# Density window for semiconducting nanotube networks

A random nanotube network can serve as a transistor channel if two conditions hold together. With the gate on, a path of touching tubes must join source and drain. With the gate off, no path may consist of metallic tubes alone. The first condition sets a lowest tube density and the second a highest. For straight tubes of length $L$ the window is

$$n_c<n<\frac{n_c}{f},\qquad n_c=\frac{C}{L^2},$$

where $n$ is the number of tubes per area, $f$ the metallic number fraction and $C=$ 5.64 the given percolation constant of randomly placed, randomly oriented sticks. A cell of four links shows where the factor $1/f$ comes from, and it can be solved in closed form.

## Premises and conventions

- Tube centres are placed independently and uniformly, so the number of centres in any area is Poisson distributed. Orientations are uniform, and all tubes have the same length and zero width.
- Each tube is metallic with probability $f$, where $0<f<1$, independently of its position, its orientation and the other tubes.
- Every crossing conducts. A metallic tube conducts at any gate voltage. A semiconducting tube conducts with the gate on and blocks with the gate off.
- "Spanning" means that a connected path joins source and drain. The threshold $n_c$ separates densities at which the spanning probability of a large network tends to 0 from those at which it tends to 1.

The example uses tubes shortened by sonication to $L=$ 500 nm, with an assumed metallic fraction $f=$ 0.05. The numbers below are those of this model system.

## Crossings per tube

Take two sticks whose directions differ by an angle $\theta$ between 0 and $\pi$. They cross if the centre of the second lies in a parallelogram around the centre of the first. Both sides of this parallelogram have length $L$ and they enclose the angle $\theta$, so its area is $L^2\sin\theta$. Averaging over uniform $\theta$ gives

$$\frac{1}{\pi}\int_0^\pi L^2\sin\theta\,d\theta=\frac{2L^2}{\pi}.$$

Multiplying by the density of the other sticks gives the mean number of crossings on one stick:

$$B=\frac{2nL^2}{\pi}.$$

At the threshold $nL^2=C$, so $B_c=2C/\pi=$ 3.59. The mean number of crossings with metallic tubes is $fB$. It reaches the same value $B_c$ when $n=n_c/f$, which is the upper edge of the window.

## The smallest cell with a threshold

Replace the channel by a network of links between ideal nodes. A link is a small area $a$ that receives a Poisson number of tubes with mean

$$m=na.$$

Each tube in a link is taken to touch both of its end nodes. The link therefore conducts, with the gate on, if it holds at least one tube:

$$p=1-e^{-m}.$$

Different links occupy disjoint areas, so they conduct independently.

Let $R(p)$ be the probability that a cell of such links joins its two terminals. To produce a threshold, the cell must lower small probabilities, $R(p)<p$, and raise large ones, $R(p)>p$. This fixes the smallest number of links:

1. If a single link joins the terminals directly, then $R(p)\ge p$ for every $p$. The shortest path must therefore have at least two links.
2. If removing a single link separates the terminals, then $R(p)\le p$ for every $p$. Every cut must therefore contain at least two links.
3. Sort the nodes by their distance from the source, counted in links. The links from distance 0 to distance 1 form a cut, and those from distance 1 to distance 2 form another. The two cuts share no link, and each has at least two. The cell needs at least four links.

Four are enough: place two branches in parallel, each made of two links in series. A branch conducts with probability $p^2$, and the cell fails if both branches fail. Hence

$$R(p)=1-(1-p^2)^2=2p^2-p^4.$$

## Closed-form threshold

Subtracting $p$ and factoring gives

$$R(p)-p=p(1-p)(p^2+p-1).$$

Between 0 and 1 the sign changes at one point,

$$p^*=\frac{\sqrt5-1}{2}=\text{ }$$ 0.618.

Below $p^*$ the cell conducts less often than one of its links; above $p^*$ it conducts more often.

Now build a large network by replacing every link with a copy of the cell, and repeat the replacement. After $k$ generations there are $4^k$ elementary links, and each direct path has $2^k$ links in series. The copies remain independent, so the spanning probability obeys

$$P_0=p,\qquad P_{k+1}=R(P_k).$$

If $0<p<p^*$, the sequence decreases. Its limit must be a fixed point of $R$ below $p^*$, which is 0. If $p^*<p<1$, the sequence increases to the fixed point 1. At $p=p^*$ it stays constant. The large network thus has a sharp threshold at $p=p^*$.

To express it as a tube count, solve $1-e^{-m_c}=p^*$. Because $1-p^*=(p^*)^2$ and $1/p^*=(1+\sqrt5)/2$,

$$m_c=-\ln(1-p^*)=2\ln\frac{1+\sqrt5}{2}.$$

The critical mean is 0.962 tubes per link.

The slope at the threshold shows how the transition sharpens. From $R'(p)=4p(1-p^2)$ and $1-(p^*)^2=p^*$,

$$R'(p^*)=4(p^*)^2.$$

To first order, each generation multiplies a small deviation from $p^*$ by 1.53.

## The metallic tubes form the same network at a lower density

With the gate off, a link conducts if it holds at least one metallic tube. If it holds $N$ tubes, the probability that none is metallic is $(1-f)^N$. Averaging over the Poisson number $N$ gives

$$\sum_{N=0}^{\infty}e^{-m}\frac{m^N}{N!}(1-f)^N=e^{-m}e^{m(1-f)}=e^{-fm}.$$

A link therefore has a metallic connection with probability $1-e^{-fm}$. This is the earlier link probability with $m$ replaced by $fm$. The cell and the replacement rule are unchanged, so at every generation

$$P_k^{\text{metal}}(m)=P_k(fm).$$

The metallic threshold follows from $fm=m_c$. In the limit of many generations the network conducts with the gate on and has no metallic spanning path, with probability tending to 1, if

$$m_c<m<\frac{m_c}{f}.$$

For the assumed fraction, these edges are 0.962 and 19.2 tubes per link.

The same edges can be read from the four-link cell alone. Since $P_k(m_c)=p^*$ for every $k$, including $k=1$, the window is the range of $m$ in which the gate-on spanning probability exceeds $p^*$ while the metallic one lies below $p^*$. The large network turns this comparison of probabilities into near certainty.

The probability of meeting both conditions at once is also available. A metallic spanning path is itself a spanning path, so the event "metallic path" is contained in the event "some path". Therefore

$$W_k(m)=P_k(m)-P_k(fm).$$

## Numbers for the shortened tubes

For $L=$ 500 nm the stick formula gives

- lower edge: $n_c=$ 2.26 × 10⁹ cm⁻²;
- upper edge: $n_c/f=$ 4.51 × 10¹⁰ cm⁻².

The link area $a$ is a free scale of the cell model. Choose it so that the lower edges of the two models coincide:

$$a=\frac{m_c}{n_c}=\frac{m_cL^2}{C}.$$

This gives $a=$ 4.27 × 10⁴ nm². The upper edge is then a result of the cell model, with no further adjustment.

Take a density of 10¹⁰ cm⁻², which lies inside the window. Its mean link occupation is $m=$ 4.27. To follow the small probability $Q_k=1-P_k$ that the channel fails to conduct with the gate on, rewrite the recursion as

$$Q_{k+1}=Q_k^2(2-Q_k)^2,\qquad Q_0=e^{-m}.$$

The metallic spanning probability starts from $1-e^{-fm}$ and follows $R$.

| Generation $k$ | Links | No path, gate on | Metallic spanning path |
|---|---|---|---|
| 0 | 1 | 0.0140 | 0.192 |
| 1 | 4 | 7.77 × 10⁻⁴ | 0.0724 |
| 2 | 16 | 2.41 × 10⁻⁶ | 0.0105 |
| 3 | 64 | 2.33 × 10⁻¹¹ | 2.19 × 10⁻⁴ |
| 4 | 256 | 2.17 × 10⁻²¹ | 9.60 × 10⁻⁸ |

Both failure probabilities fall with each generation. For the four-link cell the probability of meeting both conditions is $W_1=$ 0.927.

Compare this density with one below the window and one above it, at four generations. Entries are rounded to three figures.

| Density (cm⁻²) | Position | Spanning, gate on | Metallic spanning |
|---|---|---|---|
| 10⁹ | below | 7.95 × 10⁻⁴ | 5.07 × 10⁻²³ |
| 10¹⁰ | inside | 1 | 9.60 × 10⁻⁸ |
| 10¹¹ | above | 1 | 1.00 |

At the lowest density the network is usually open even with the gate on. At the highest density it usually has a metallic short. At the middle density it conducts through paths that each contain a semiconducting tube, so the gate can interrupt all of them.

Replacing $m$ by $fm$ turns the gate-on spanning probability $P_k(m)$ into the metallic one, $P_k(fm)$. Both are plotted against tube density for one and four generations, with $L=$ 500 nm, $f=$ 0.05 and $a=$ 4.27 × 10⁴ nm² held fixed. On the logarithmic density scale the metallic curves are the gate-on curves shifted by the factor $1/f$; each pair crosses at $p^*$ on its window edge and is steeper there after four generations than after one.

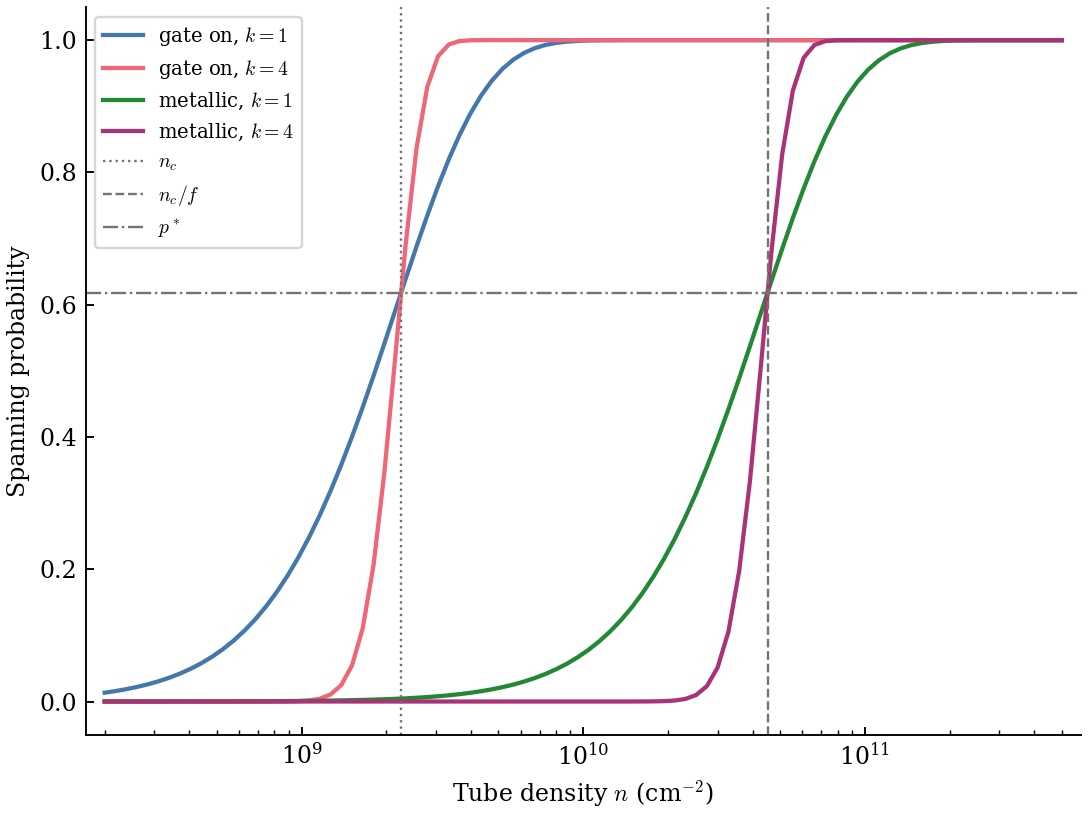

## Comparison with the general statement

The step from $m$ to $fm$ did not depend on the shape of the cell. It used Poisson placement and an independent choice of tube type. The same step works for sticks in the plane. By the thinning theorem for Poisson processes, the metallic sticks are themselves a Poisson network, with density $fn$. Their lengths and orientations have the same distribution as those of the full network. For any fixed channel geometry,

$$P^{\text{metal}}(n)=P(fn).$$

In a large network the full set spans if $n>n_c$, and the metallic subset does not span if $fn<n_c$. Together these inequalities give $n_c<n<n_c/f$.

| Quantity | Four-link construction | Random sticks |
|---|---|---|
| Density variable | $m=na$ | $nL^2$ |
| Lower edge | $m_c=2\ln[(1+\sqrt5)/2]$ | $C$ |
| Value of lower edge | 0.962 | 5.64 |
| Upper edge | $m_c/f$ | $C/f$ |
| Upper edge over lower edge | 20 | 20 |

The lower edges are values of different variables, and the choice of $a$ converts one into the other. The ratio of the edges is $1/f$ in both models. The four-link construction thus derives the width of the window, while the constant $C$ of the stick network remains an input.

## Using the window

**Choosing a density.** On a logarithmic density scale, the centre of the window is

$$n_0=\sqrt{n_c\frac{n_c}{f}}=\frac{n_c}{\sqrt f}.$$

Here $n_0=$ 1.01 × 10¹⁰ cm⁻². From this target, the density may rise or fall by a factor of less than $1/\sqrt f=$ 4.47 before it reaches an edge.

**Cutting the tubes.** Suppose sonication cuts each parent tube of length $L_0$ into $r$ equal pieces, which are then deposited at random. Each piece keeps the type of its parent, so $f$ is unchanged. If no material is lost, a parent density $n_p$ becomes $n=rn_p$, while the length becomes $L=L_0/r$. Hence

$$nL^2=\frac{n_pL_0^2}{r}.$$

Cutting increases the number of tubes but reduces the connectivity variable $nL^2$. Expressed as parent density, both window edges move up by the factor $r$:

$$\frac{rC}{L_0^2}<n_p<\frac{rC}{fL_0^2}.$$

Let the parent length be 2000 nm, so that four pieces give the 500 nm tubes. Two parent densities show the two effects:

- At 4 × 10⁹ cm⁻² the uncut metallic tubes have $fn_pL_0^2=$ 8, above $C$: a large network is shorted. After cutting, the metallic value is 2, below $C$, while the full network has 40, above $C$. The network has moved into the window.
- At 4 × 10⁸ cm⁻² the uncut network has $n_pL_0^2=$ 16, above $C$, and conducts. After cutting, the value is 4, below $C$, and a large network is open.

Sonication can therefore remove metallic shorts or destroy conduction, depending on the starting density.

## Problems with solutions

**1. Highest allowed metallic fraction.** What metallic fraction is allowed for 500 nm tubes at 10¹⁰ cm⁻²?

*Solution.* The upper edge requires $fn<n_c$, so $f<n_c/n=$ 0.226.

**2. Best occupation of one link.** For a single link, which $m$ maximises the probability of conducting with the gate on without a metallic connection?

*Solution.* The probability is $W_0=e^{-fm}-e^{-m}$. Its derivative, $e^{-m}-fe^{-fm}$, changes from positive to negative at

$$m=\frac{\ln(1/f)}{1-f}.$$

For the assumed fraction, $m=$ 3.15. This value lies between $m_c$ and $m_c/f$.

**3. Number of cuts.** For the parent density 4 × 10⁹ cm⁻² and parent length 2000 nm, into how many equal pieces may each tube be cut so that a large network lies inside the window?

*Solution.* Solving the parent-density window for $r$ gives

$$\frac{fn_pL_0^2}{C}<r<\frac{n_pL_0^2}{C}.$$

The bounds are 1.42 and 28.4. The allowed whole numbers run from 2 to 28.